SPIN-SPLIT CRITICAL EDGES IN POLARISED NEUTRON REFLECTOMETRY

1. Premises and conventions

Geometry. A film fills 0 < z < d. Vacuum lies at z < 0, a non-magnetic substrate at z > d. All layers are laterally infinite and uniform, with sharp, flat interfaces.

Axes. n is the unit vector along +z, into the film. p is the in-plane axis of the neutron polarisation P. t is the in-plane axis normal to p. The triad (t, n, p) is right-handed.

Neutron. Mass m, non-relativistic, elastic scattering, incident plane wave. The moment operator is −μσ with μ > 0: the moment is opposite to the spin. σ is the vector of Pauli matrices.

Nuclear interaction. Each nucleus j acts through the Fermi pseudopotential (2πħ²/m) bⱼ δ(r − rⱼ) with real bⱼ. The neutron wave is taken to see the volume average of this potential.

Magnetisation. M is static and uniform in the film. There are no currents, and the external field is set to zero. The axis p then enters through the prepared and analysed spin states.

Units. SI throughout. Scattering length densities ρ are in Å⁻² when numbers are given.

Labels. "+" means σ·m = +1 and "−" means σ·m = −1, where m is the unit vector along the in-plane part of M. In the + state the neutron spin is parallel to in-plane M and its moment antiparallel. Spin states along p are written ↑ and ↓.

2. The field seen by the neutron

The neutron moment couples to B, so B inside the film is needed first.

Every field depends on z alone, because the layers are laterally uniform.

Normal component: ∇·B = 0 reduces to dBₙ/dz = 0. Bₙ is the same at all z. It vanishes in the vacuum, where no external field is applied. Hence Bₙ = 0 in the film too.

Tangential components: ∇×H = 0 reduces to dHₚ/dz = dHₜ/dz = 0. Both vanish in the vacuum, so both vanish in the film.

Insert these into B = μ₀(H + M):

  in plane:  B∥ = μ₀M∥
  normal:   0 = μ₀(Hₙ + Mₙ), so Hₙ = −Mₙ

The film therefore carries

  B = μ₀M∥ m,  (1)

where M∥ ≥ 0 is the size of the in-plane part of M.

Consequence. Magnetisation along the film normal gives B = 0. Its demagnetising field cancels it, and the neutron potential contains no trace of it. Magnetisation along the normal is invisible in this geometry.

3. The potential

Nuclear part. Average the pseudopotential over a volume Ω:

  V_N = (1/Ω) Σⱼ ∫ (2πħ²/m) bⱼ δ(r − rⱼ) d³r = (2πħ²/m) ρₙ,
  ρₙ = (1/Ω) Σⱼ bⱼ.

Magnetic part. The energy of a moment −μσ in the field B is

  V_M = −(−μσ)·B = +μ σ·B = μμ₀M∥ σ·m.

Write it in the same form as the nuclear part. Set μμ₀M∥ = (2πħ²/m) ρₘ, which defines

  ρₘ = mμμ₀M∥ / (2πħ²).  (2)

The full potential in the film is

  V = (2πħ²/m)(ρₙ + ρₘ σ·m).  (3)

Eigenvalues. m is a unit vector, so (σ·m)² = 1. σ·m is traceless. Its eigenvalues are +1 and −1. The two spin states see the scalar potentials

  V± = (2πħ²/m) ρ±,  ρ± = ρₙ ± ρₘ.  (4)

Coefficient. With the given neutron moment μ = 1.913 μ_N (μ_N is the nuclear magneton), equation (2) gives ρₘ = 2.91 × 10⁻⁹ Å⁻² for each 1000 A/m of in-plane magnetisation.

4. Reduction to one dimension

Take a spin eigenstate of σ·m. V depends on z alone, so the in-plane wave vector k∥ is conserved. Write the wave as exp(ik∥·r) ψ(z). The Schrödinger equation becomes

  −½(ħ²/m) ψ″ + V±ψ = (E − ½ħ²k∥²/m) ψ.

In vacuum V = 0, and the bracket equals ½ħ²k²/m with k > 0 the normal wave number. Divide by −½ħ²/m and use

  V±/(½ħ²/m) = (2πħ²/m) ρ±/(½ħ²/m) = 4πρ±.

The result is

  ψ″ + (k² − 4πρ±) ψ = 0.  (5)

The normal wave number in the film is

  q± = √(k² − 4πρ±).  (6)

Choice of root: q± > 0 if the radicand is positive, and q± = iκ with κ > 0 if it is negative. Then exp(iq±z) either travels into the film or decays into it.

Specular reflection turns k into −k. The momentum transfer is ħQ with

  Q = 2k = 4π sin θ / λ,  (7)

where θ is the glancing angle and λ the wavelength.

5. Fresnel reflectivity and the critical edges

First let the film be so thick that no wave returns from its back face. This is a premise of this section and the next two. Section 8 replaces it.

Ansatz for one spin state:

  z < 0: ψ = exp(ikz) + r exp(−ikz)
  z > 0: ψ = t₀ exp(iqz)

V is finite, so ψ and ψ′ are continuous at z = 0:

  1 + r = t₀
  k(1 − r) = q t₀

Eliminate t₀: k − kr = q + qr. Hence

  r± = (k − q±)/(k + q±).  (8)

Incident and reflected waves have the same k, so the flux ratio is R± = |r±|².

Multiply numerator and denominator by 2 and use 2q± = √(Q² − 16πρ±):

  r± = [Q − √(Q² − 16πρ±)] / [Q + √(Q² − 16πρ±)].  (9)

Case ρ± > 0. Define

  Qc± = √(16πρ±) = √[16π(ρₙ ± ρₘ)].  (10)

Below the edge, Q < Qc±. The root is imaginary, q± = iκ. Numerator and denominator of (8) are complex conjugates, so R± = 1. Their phase follows from cos α = Q/Qc±:

  r± = exp[−2i arccos(Q/Qc±)].  (11)

Above the edge, Q > Qc±. Put Q = Qc± cosh u with u > 0. Then √(Q² − Qc±²) = Qc± sinh u, and

  r± = (cosh u − sinh u)/(cosh u + sinh u) = exp(−2u),
  R± = exp[−4 arcosh(Q/Qc±)].  (12)

Slope above the edge: dR±/dQ = −4R±/√(Q² − Qc±²). It tends to −∞ as Q falls to Qc±. The edge is a sharp break between a flat plateau and an infinitely steep fall.

If ρₙ > ρₘ > 0, both edges are real, and their squares differ by

  Qc+² − Qc−² = 32πρₘ.

The splitting of the squared edges measures the in-plane magnetisation alone.

6. The case ρₙ − ρₘ < 0

Now let ρₘ > ρₙ > 0. By (2) this means M∥ exceeds the value at which ρₘ = ρₙ:

  M* = 2πħ²ρₙ/(mμμ₀).  (13)

The + state still has a real edge Qc+ from (10). For the − state ρ− < 0, and (10) gives no real Qc−. Define instead the real quantity

  K = √[16π(ρₘ − ρₙ)].  (14)

Equation (9) becomes

  r− = [Q − √(Q² + K²)] / [Q + √(Q² + K²)].

Put Q = K sinh v with v > 0. Then √(Q² + K²) = K cosh v, and

  r− = (sinh v − cosh v)/(sinh v + cosh v) = −exp(−2v).

Hence

  r− = −exp[−2 arsinh(Q/K)],
  R− = exp[−4 arsinh(Q/K)].  (15)

Reading of (15):

(a) No edge. R− < 1 at every Q > 0. The film is a potential well for this state, q− is real at every Q, and flux enters the film at every angle.

(b) No break. The slope is dR−/dQ = −4R−/√(Q² + K²). It is finite and negative everywhere. At Q → 0 it is −4/K, so R− falls linearly from 1.

(c) Sign. r− is negative, whereas r+ is positive above its edge. This sign governs the spin-flip signal in section 7.

(d) Contrast. At Q = Qc+ the + state is fully reflected. The − state is reflected with

  R−(Qc+) = exp{−4 arsinh √[(ρₘ + ρₙ)/(ρₘ − ρₙ)]}.  (16)

Large Q. Expand the root in (9) for Q² ≫ 16π|ρ±|: √(Q² − 16πρ±) → Q − 8πρ±/Q. The numerator tends to 8πρ±/Q and the denominator to 2Q. Hence

  r± → 4πρ±/Q²,  R± → 16π²ρ±²/Q⁴.  (17)

R− at large Q depends on ρ−² and does not reveal the sign of ρ−. The sign shows at low Q, through the presence or absence of the − edge.

7. Magnetisation at an angle to the polarisation

Let the in-plane magnetisation make an angle φ with P:

  m = p cos φ + t sin φ.

In the basis ↑, ↓ along p, with σₚ diagonal and σₜ real and off-diagonal,

  σ·m = [[cos φ, sin φ], [sin φ, −cos φ]].  (18)

The potential (3) commutes with σ·m at every z. The components of the incident spinor along + and − therefore reflect independently, with r+ and r−. The projectors on these components are (1 ± σ·m)/2. The reflection matrix is

  r̂ = r+ (1 + σ·m)/2 + r− (1 − σ·m)/2
   = (r+ + r−)/2 + [(r+ − r−)/2] σ·m.  (19)

Insert (18) and take matrix elements, using (1 + cos φ)/2 = cos²(φ/2) and (1 − cos φ)/2 = sin²(φ/2):

  R↑↑ = |r+ cos²(φ/2) + r− sin²(φ/2)|²
  R↓↓ = |r+ sin²(φ/2) + r− cos²(φ/2)|²
  R↑↓ = R↓↑ = (1/4) sin²φ |r+ − r−|²  (20)

M parallel to P, φ = 0: R↑↑ = R+, R↓↓ = R−, and there is no spin flip. The two edges are read in separate channels.

M normal to P, φ = π/2: at fixed Q the spin-flip reflectivity takes its largest value over φ,

  R_SF = |r+ − r−|²/4,  R_NSF = |r+ + r−|²/4.  (21)

Is R_SF non-zero? Equation (8) gives r+ = r− only if q+ = q−, and by (6) that requires ρₘ = 0. For Q > 0 and M∥ > 0 the thick film thus flips spins at φ = π/2.

Edge positions at general φ. Add the two reflected intensities for incident ↑. The cross terms cancel, and

  R↑↑ + R↑↓ = cos²(φ/2) R+ + sin²(φ/2) R−.  (22)

Turning M in the plane changes the weights of R+ and R−. It does not move the edges, which depend on M∥ and ρₙ.

Exchange of order for ρ− < 0. From (21),

  R_NSF − R_SF = Re(r+ r−*).

r− is real and negative by (15). The sign of the difference is opposite to that of Re r+. Above the edge r+ > 0, so R_SF > R_NSF. Below the edge (11) gives

  Re r+ = cos[2 arccos(Q/Qc+)] = 2(Q/Qc+)² − 1.

This changes sign at

  Q× = Qc+/√2.  (23)

For 0 < Q < Q× non-spin-flip reflection is stronger. For Q > Q× spin-flip reflection is stronger. The crossing does not depend on K. At large Q, (17) and (21) give R_SF/R_NSF → (ρₘ/ρₙ)², which exceeds 1 when ρₘ > ρₙ > 0.

8. A film of finite thickness on a substrate

Let the substrate have a real scattering length density ρₛ > 0, and define qₛ = √(k² − 4πρₛ), with the root chosen as in (6), and Qₛ = √(16πρₛ). For one spin state, with q for q±:

  0 < z < d: ψ = A exp(iqz) + B exp(−iqz)
  z > d:   ψ = t₁ exp[iqₛ(z − d)]

Continuity at z = d gives B exp(−iqd) = r₁₂ A exp(iqd) with r₁₂ = (q − qₛ)/(q + qₛ). Define

  β = B/A = r₁₂ exp(2iqd).

Continuity at z = 0 gives 1 + r = A(1 + β) and k(1 − r) = qA(1 − β). Divide the second by the first and solve for r:

  r = [(k − q) + (k + q)β] / [(k + q) + (k − q)β].

Divide through by k + q, and write r₀₁ = (k − q)/(k + q):

  r = (r₀₁ + β)/(1 + r₀₁β).  (24)

β = 0 recovers (8). Equations (19) to (22) remain valid with the new r±, because a non-magnetic substrate also commutes with σ·m.

Total reflection. For real V, Im(ψ*ψ′) is independent of z. In vacuum it equals k(1 − R).

If Q < Qₛ, ψ in the substrate is a constant times a real decaying exponential, so Im(ψ*ψ′) = 0. Then R = 1 for both spins. This edge belongs to the substrate and carries no spin splitting.

If Q > Qₛ, the substrate value is qₛ|t₁|². Here t₁ ≠ 0, since ψ = ψ′ = 0 at z = d would make ψ vanish everywhere. Then R < 1 for both spins.

The window Qₛ < Q < Qc+, open if ρₛ < ρ+. In the + state q = iκ with κ = √(4πρ+ − k²). Now |r₀₁| = 1, and

  |1 + r₀₁β|² − |r₀₁ + β|² = 2 Re[(r₀₁ − r₀₁*)β] = −4 Im r₀₁ Im β.

The two imaginary parts are

  Im r₀₁ = −2kκ/(k² + κ²),
  Im β = 2κqₛ exp(−2κd)/(κ² + qₛ²).

Hence

  1 − R+ = 16 k κ² qₛ exp(−2κd) / [(k² + κ²)(κ² + qₛ²)|1 + r₀₁β|²].  (25)

The loss is tunnelling through the film. It vanishes exponentially as d grows at fixed Q in the window, and the edge at Qc+ is recovered for d → ∞.

The − state with ρ− < 0 behaves differently. Its q is real, |β| = |r₁₂| does not depend on d, and the phase 2qd makes R− oscillate with thickness. A thicker film does not remove the wave from the back face. Equation (15) holds for this state under the premise β = 0, and (24) holds with the substrate included.

9. Numerical illustration: a cobalt film with ρₙ − ρₘ < 0

The film is a model of a cobalt layer. Its assumed parameters are ρₙ = 2.3 × 10⁻⁶ Å⁻², in-plane M = 1.4 × 10⁶ A/m and d = 100 nm. The substrate has the assumed value ρₛ = 2 × 10⁻⁶ Å⁻². The results belong to this model.

Densities. Equation (2) gives ρₘ = 4.07 × 10⁻⁶ Å⁻². Then

  ρ+ = 6.37 × 10⁻⁶ Å⁻²
  ρ− = −1.77 × 10⁻⁶ Å⁻²

The second is negative. The threshold (13) is M* = 7.90 × 10⁵ A/m, below the assumed M.

Thick film, no wave from the back face.

  Qc+ = 0.0179 Å⁻¹
  K = 0.00944 Å⁻¹

At a wavelength of 5 Å, (7) puts the + edge at θ = 0.408 degrees. There is no − edge.

The step from the real edge (10) to the edgeless reflectivity (15) is illustrated by R+ and R− of the thick film, plotted against Q for ρₙ = 2.3 × 10⁻⁶ Å⁻² and in-plane M = 1.4 × 10⁶ A/m. R+ stays at 1 up to Qc+ and then drops with a sharp break, while R− falls smoothly from Q = 0 without a plateau.

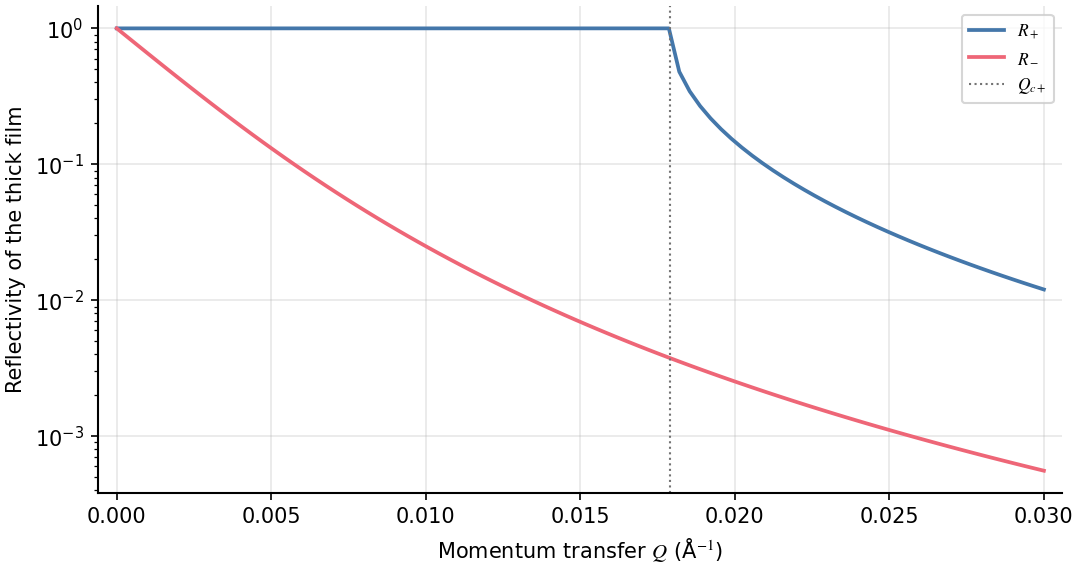

At Q = Qc+, R+ = 1 and (16) gives R− = 0.00376. With M parallel to P and an unpolarised incident beam, the reflected polarisation (R+ − R−)/(R+ + R−) is 0.993.

With M normal to P, spin-flip and non-spin-flip reflectivities cross at Q× = 0.0127 Å⁻¹. Both equal (1 + R−)/4 = 0.253 there, because r+ = −i and r− is real.

Film on its substrate. The substrate edge is Qₛ = 0.0100 Å⁻¹. Take Q = 0.015 Å⁻¹, which lies between Qₛ and Qc+.

  + state: (25) gives 1 − R+ = 2.08 × 10⁻⁴
  − state: (24) gives R− = 0.0430, against 0.00694 from (15)

The back face raises R− at this Q, while the + state loses less than one part in a thousand by tunnelling. With no wave from the back face, the model has one edge, that of the + state at Qc+. With the substrate included, total reflection ends at Qₛ for both spin states.